\section*{Local-field correction and the compressibility sum rule}

\paragraph{Premises.} An unpolarised electron gas at zero temperature, of density $n=k_F^3/3\pi^2$, responds statically and linearly to point ions of charge $Ze$ and mass $M$. The longitudinal dynamical matrix is restricted to its term of zero reciprocal-lattice vector. SI units hold, with
\begin{equation}
v=\frac{e^2}{\varepsilon_0q^2},\quad x=\frac{q}{k_F},\quad t=\frac{k_{TF}^2}{k_F^2},\quad \chi_0=-\frac{3n}{2E_F}F(x),\quad k_{TF}^2=\frac{3ne^2}{2E_F\varepsilon_0},
\end{equation}
\begin{equation}
F=\frac12+\frac{4-x^2}{8x}\ln\left|\frac{2+x}{2-x}\right| .
\end{equation}
The compressibility $\kappa$ excludes the Hartree energy; $\kappa_0$ is its non-interacting value.

\paragraph{Statement.} Let $\chi=\chi_0/[1-v(1-G)\chi_0]$ and $G=\gamma x^2-\delta x^4+\dots$ at small $x$. Then
\begin{equation}
\frac{\kappa_0}{\kappa}=D=1-\gamma t=1-\frac{r_s}{r_c},\qquad r_c=\frac{\pi b}{4\gamma},\qquad b=\left(\frac{9\pi}{4}\right)^{1/3},
\end{equation}
\begin{equation}
c^2=c_{BS}^2D,\qquad c_{BS}^2=\frac{Zm}{3M}\left(\frac{b\,v_0}{r_s}\right)^2,\qquad v_0=\frac{\hbar}{ma_0}.
\end{equation}
Hubbard's $G_H=x^2/[2(1+x^2)]$ has $\gamma=\delta=1/2$ and $r_c=3.01$. Exchange-only LDA, $G_L=x^2/4$, has $\gamma=1/4$, $\delta=0$ and $r_c=6.03$.

\paragraph{Scaling.} From $\hbar$, $m$, $e^2/4\pi\varepsilon_0$ and $n$ comes one dimensionless number, $r_s=(3/4\pi n)^{1/3}/a_0$, so $D$ depends on $r_s$ alone. The ions add the factor $Zm/M$ to $c^2$.

\paragraph{Regimes in $r_s$.}
\begin{equation}
c\simeq c_{BS}\left(1-\frac{r_s}{2r_c}\right)\ (r_s\ll r_c),\qquad
c^2=-c_{BS}^2\,\frac{r_s}{r_c}\left(1-\frac{r_c}{r_s}\right)\ (r_s>r_c).
\end{equation}
The crossover $r_s=r_c$ is a change of sign: beyond it the long-wave mode is unstable.

\paragraph{Regimes in $q$.} With $\Omega^2=nZe^2/\varepsilon_0M$,
\begin{equation}
\omega^2=\frac{\Omega^2x^2}{t}\left[D+x^2\left(\frac1{12}+\delta t-\frac{D^2}{t}\right)+\dots\right]\quad(x\to0),
\end{equation}
\begin{equation}
\varepsilon-1=\frac{4t}{3x^4}\left[1+\frac{a}{x^2}+\dots\right]\quad(x\to\infty),
\end{equation}
where $a=4/5$ for Hubbard and $a=4/5+t/3$ for LDA. The two $G$ cross at $q=k_F$. For $D>0$ the leading forms of $\varepsilon-1$, $t/(Dx^2)$ and $4t/(3x^4)$, cross at $x=\sqrt{4D/3}$.

\paragraph{Numbers.} Two model metals carry the ion masses of potassium (39.1 amu) and of aluminium (27.0 amu), the latter as a wiring metal. Their $Z$ and $r_s$ are assumed. Speeds are in km/s.

\begin{tabular}{lcccccccc}
Model & $Z$ & $r_s$ & $D_L$ & $D_H$ & $c_{BS}$ & $c_L$ & $c_H$\\
K & 1 & 5 & 0.171 & $-0.659$ & 1.82 & 0.750 & $1.47\,\mathrm{i}$\\
Al & 3 & 2 & 0.668 & 0.337 & 9.46 & 7.74 & 5.49
\end{tabular}

In the K model LDA gives a stable sound wave and Hubbard an instability. Hubbard's $\omega^2$ turns from negative to positive at $q=0.759\,k_F$. LDA's screening crossover lies at $q=0.477\,k_F$.

LDA and Hubbard's correction are compared in the figure through $\omega^2/\Omega^2$ as a function of $q/k_F$, for the K model with $r_s=5$ held fixed. The LDA curve stays positive, whereas Hubbard's lies below zero up to $q=0.759\,k_F$. It then rises more steeply and meets the LDA curve at $q=k_F$, where the two $G$ are equal.

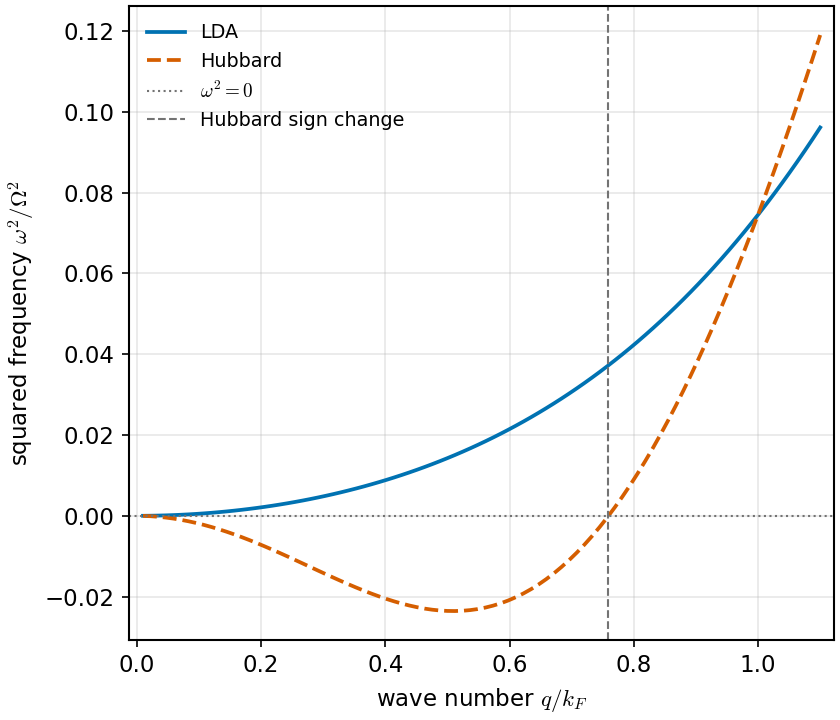

\paragraph{Proof.} The response to the external plus Hartree potential is $\tilde\chi=\chi_0/(1+vG\chi_0)$. For slow potentials $\tilde\chi\to-dn/d\mu$, and $\kappa^{-1}=n^2\,d\mu/dn$. Since $v\chi_0\to-t/x^2$, the ratio $\kappa_0/\kappa=\chi_0/\tilde\chi$ tends to $1-\gamma t$. Inserting $k_Fa_0=b/r_s$ gives $t=4r_s/(\pi b)$, hence $r_c$.

The Dirac exchange energy density $-3e^2k_Fn/(16\pi^2\varepsilon_0)$ has the second density derivative $-e^2/(4\varepsilon_0k_F^2)$. Equating this to $-vG$ yields $G_L$.

Screened ions obey $\omega^2=\Omega^2/\varepsilon$, where
\begin{equation}
\frac1\varepsilon=1+v\chi=\frac{y}{1+y},\qquad y=\frac1{\varepsilon-1}=\frac{x^2}{tF}-G .
\end{equation}
At small $x$, $F=1-x^2/12+\dots$ gives
\begin{equation}
y=\frac{Dx^2}{t}+x^4\left(\frac1{12t}+\delta\right)+\dots,
\end{equation}
and $1/\varepsilon=y-y^2+\dots$ gives the stated $\omega^2$. Its first term is $c^2q^2$ with $c^2=\Omega^2D/k_{TF}^2$, which is $c_{BS}^2D$. At large $x$, $F=(4/3x^2)(1+4/5x^2+\dots)$ gives
\begin{equation}
y=\frac{3x^4}{4t}-\frac{3x^2}{5t}-G+\dots
\end{equation}
Here $G_L$ grows as $x^2$ and contributes $t/3$ to $a$, whereas $G_H\to1/2$ contributes nothing at this order.